# Do the breakthrough lengths of a nitride/oxide mask add up?

**Question.** My diffusion mask is 50 nm of silicon nitride on 50 nm of oxide, on silicon. Phosphorus sits at the top surface at 1000 °C for 14400 s. How do I combine the two layers into one estimate of what reaches the silicon? Do I add breakthrough times, or something else? And does segregation at the interfaces alter the exponent?

**Answer.** Add the quantities $d_i/\sqrt{D_i}$, that is, the square roots of the diffusion times. Before breakthrough, the concentration at the silicon surface has the leading exponential

$$e^{-A^2/(4t)},\qquad A=\sum_{i=1}^{n}\frac{d_i}{\sqrt{D_i}} .$$

Constant segregation coefficients enter the prefactor and leave $A$ unchanged. The derivation follows.

## Premises

- Layers $i=1,\dots,n$, numbered from the top, have fixed thicknesses $d_i>0$ and constant diffusivities $D_i>0$. The silicon is layer $n+1$, semi-infinite, with constant diffusivity $D_{n+1}>0$.
- Transport is one-dimensional and Fickian, without reaction or trapping. All layers start free of phosphorus.
- From $t=0$ the concentration just inside the top surface is held at $C_0$.
- At each interface the flux is continuous and the concentrations obey $c_{i+1}=k_ic_i$, with constant, finite $k_i>0$.

## Step 1: remove the diffusivities and the concentration jumps

Set $K_1=1$ and $K_{i+1}=k_iK_i$, and write $c_i=K_iu$. The interface condition then says that $u$ is continuous.

Measure depth by $y$, with $dy=dx/\sqrt{D_i}$ inside layer $i$. Layer $i$ has the width $a_i=d_i/\sqrt{D_i}$ in this coordinate, and the silicon begins at $y=A=\sum_i a_i$. Fick's second law becomes, in every layer,

$$\frac{\partial u}{\partial t}=\frac{\partial^2u}{\partial y^2},$$

and the flux becomes

$$J=-D_i\frac{\partial c_i}{\partial x}=-w_i\frac{\partial u}{\partial y},\qquad w_i=K_i\sqrt{D_i}.$$

Thus the segregation coefficients enter the problem for $u$ through the weights $w_i$, which act at the interfaces through continuity of $J$.

## Step 2: solve in the Laplace domain

Let $\hat u(y,s)=\int_0^\infty e^{-st}u\,dt$ and $q=\sqrt s$, with $\mathrm{Re}\,q>0$. The equation $\hat u''=q^2\hat u$ has the solutions $e^{-qy}$ and $e^{qy}$. At any point of layer $i$, call their local contributions $p$ and $m$:

$$\hat u=p+m,\qquad \hat J=w_iq\,(p-m).$$

In the silicon, boundedness at large depth requires $m=0$. Hence $p=\hat u(A,s)$ at its surface.

Now work upward. Crossing from layer $j+1$ into layer $j$ leaves $\hat u$ and $\hat J$ unchanged. With $\rho_j=w_{j+1}/w_j$ this gives

$$p_j=\frac{(1+\rho_j)p_{j+1}+(1-\rho_j)m_{j+1}}2,\qquad
m_j=\frac{(1-\rho_j)p_{j+1}+(1+\rho_j)m_{j+1}}2 .$$

Moving up through layer $j$ multiplies $p$ by $e^{qa_j}$ and $m$ by $e^{-qa_j}$. At the top, $\hat u=C_0/s$, so

$$\hat u(A,s)=\frac{C_0}{s\,M(q)},$$

where $M$ is a finite sum of exponentials $e^{q(\pm a_1\pm\dots\pm a_n)}$.

The term $e^{qA}$ requires the contribution to remain of type $p$ in every layer. Its coefficient is therefore $\prod_j(1+\rho_j)/2$. Factoring it out,

$$M=\frac{e^{qA}}P\Bigl(1+\sum_r\beta_re^{-qb_r}\Bigr),\qquad
P=\prod_{j=1}^{n}\frac{2w_j}{w_j+w_{j+1}}>0 .$$

Each $b_r$ is twice a sum of one or more layer widths, so $b_r\ge2a_{\min}$, where $a_{\min}$ is the smallest $a_i$. The coefficients $\beta_r$ depend on the weights but not on $q$.

For two layers, with $r_{12}=(w_1-w_2)/(w_1+w_2)$ and $r_{23}=(w_2-w_3)/(w_2+w_3)$, the bracket is

$$1+r_{12}e^{-2qa_1}+r_{12}r_{23}e^{-2qa_2}+r_{23}e^{-2q(a_1+a_2)} .$$

## Step 3: return to time

Choose $\kappa>0$ large enough that $\sum_r|\beta_r|e^{-\kappa b_r}<1$. For $\mathrm{Re}\,q\ge\kappa$ the geometric series gives

$$\frac1M=P\Bigl(e^{-qA}+\sum_{\ell\ge1}g_\ell e^{-qY_\ell}\Bigr),\qquad Y_\ell\ge Y_*=A+2a_{\min},$$

with $G=\sum_\ell|g_\ell|e^{-\kappa Y_\ell}$ finite.

On the inversion line $\mathrm{Re}\,s=\kappa^2$ we have $\mathrm{Re}\,q=\sqrt{(|s|+\kappa^2)/2}\ge\kappa$. The terms are dominated by $|g_\ell|e^{-\kappa Y_\ell}e^{-(\mathrm{Re}\,q-\kappa)A}/|s|$, apart from constant factors. This bound is summable over $\ell$ and integrable along the line, so the series may be inverted term by term. The inverse transform of $e^{-qY}/s$ is $\mathrm{erfc}\bigl(Y/(2\sqrt t)\bigr)$, hence

$$\frac{u(A,t)}{C_0}=P\left[\mathrm{erfc}\frac{A}{2\sqrt t}+\sum_{\ell\ge1}g_\ell\,\mathrm{erfc}\frac{Y_\ell}{2\sqrt t}\right].$$

## Step 4: identify the leading term

For $z\ge0$, $\mathrm{erfc}\,z\le e^{-z^2}$. When $2\kappa t\le Y_*$, the function $Y^2/(4t)-\kappa Y$ increases for $Y\ge Y_*$. The sum in the last bracket is therefore bounded in magnitude by

$$G\,e^{\kappa Y_*}e^{-Y_*^2/(4t)} .$$

As $z\to\infty$, $\mathrm{erfc}\,z\sim e^{-z^2}/(z\sqrt\pi)$. The first term in the bracket thus behaves as

$$\mathrm{erfc}\frac{A}{2\sqrt t}\sim\frac{2\sqrt t}{A\sqrt\pi}\,e^{-A^2/(4t)}\qquad(t\to0).$$

Since $Y_*>A$, the ratio of the remaining sum to this term tends to zero. With $c_{\mathrm{Si}}=K_{n+1}u$ on the silicon side of the last interface,

$$\boxed{\frac{c_{\mathrm{Si}}(t)}{C_0}\sim K_{n+1}P\,\mathrm{erfc}\frac{A}{2\sqrt t}
\sim K_{n+1}P\,\frac{2\sqrt t}{A\sqrt\pi}\,e^{-A^2/(4t)}}\qquad(t\to0).$$

Taking the logarithm gives $-4t\ln(c_{\mathrm{Si}}/C_0)\to A^2$. The factor $K_{n+1}P$ contains the segregation coefficients and is independent of time, so it drops out of this limit.

## What adds, and what does not

Pick any reference diffusivity $D_r$ and define the equivalent lengths $\ell_i=d_i\sqrt{D_r/D_i}$. Then

$$\frac{A^2}{4t}=\frac{(\sum_i\ell_i)^2}{4D_rt}.$$

These lengths add. The characteristic times $\tau_i=a_i^2/4$ do not: for the stack,

$$\tau=\frac{A^2}{4}=\Bigl(\sum_i\sqrt{\tau_i}\Bigr)^2 .$$

For two layers this exceeds $\tau_1+\tau_2$ by the cross term $2\sqrt{\tau_1\tau_2}$.

## Your stack as a numerical model

Take the following assumed parameters at 1000 °C:

- diffusivities of 10⁻¹⁶ cm²/s in nitride, 10⁻¹⁵ cm²/s in oxide and 10⁻¹⁴ cm²/s in silicon;
- segregation coefficients $k_1=c_{\mathrm{oxide}}/c_{\mathrm{nitride}}$ of 0.5 and $k_2=c_{\mathrm{Si}}/c_{\mathrm{oxide}}$ of 10;
- a concentration $C_0$ of 10²⁰ cm⁻³ just inside the nitride surface.

The results below belong to this model.

| Part | $d/\sqrt D$ or $A$ (s$^{1/2}$) | Characteristic time (s) |
|---|---:|---:|
| Nitride | 500 | 62500 |
| Oxide | 158 | 6250 |
| Stack | 658 | 1.08 × 10⁵ |

In oxide-equivalent length, the nitride counts as 158 nm and the whole stack as 208 nm.

At 14400 s the exponent $A^2/(4t)$ is 7.52, and $\mathrm{erfc}\bigl(A/(2\sqrt t)\bigr)$ is 1.05 × 10⁻⁴. The weights give a factor $P$ of 0.0475, while $K_3=k_1k_2$ is 5. The leading result is therefore

$$c_{\mathrm{Si}}\approx C_0K_3P\,\mathrm{erfc}\frac{A}{2\sqrt t},$$

which evaluates to **2.50 × 10¹⁵ cm⁻³** at the silicon surface. Numerical inversion of the complete two-layer transform $C_0K_3/(sM)$ gives 2.50 × 10¹⁵ cm⁻³.

Adding the characteristic times $\tau_i$ instead of their square roots overestimates the leading result for $c_{\mathrm{Si}}$, by a factor of 19 at 14400 s. The plot shows both estimates against diffusion time, for 50 nm of nitride on 50 nm of oxide, with the diffusivities, segregation coefficients and $C_0$ of the model held fixed. The gap is widest at short times and narrows as diffusion proceeds.

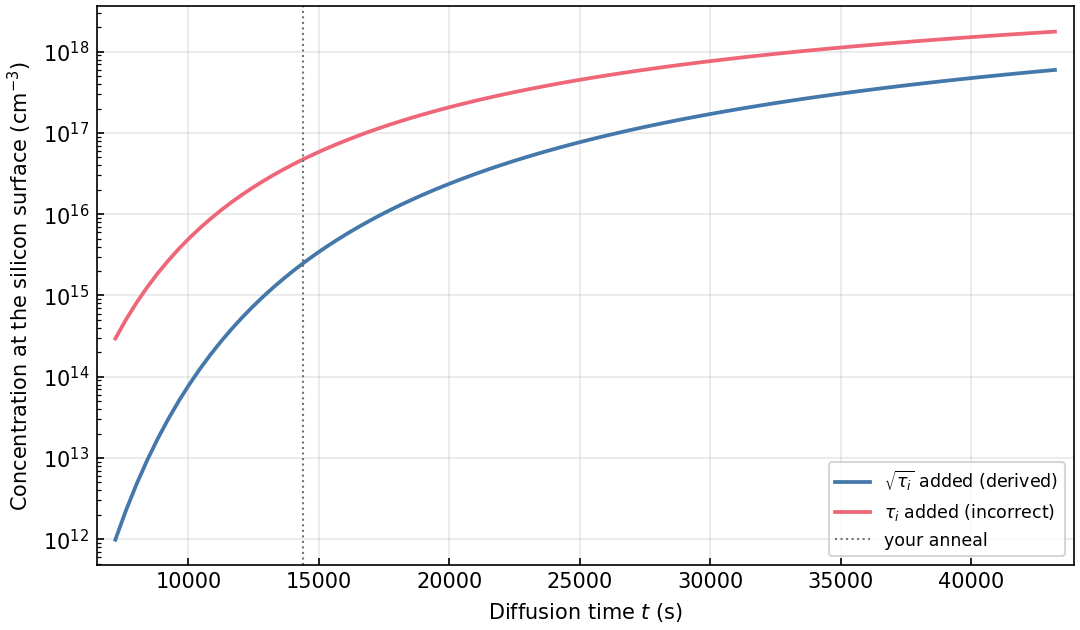

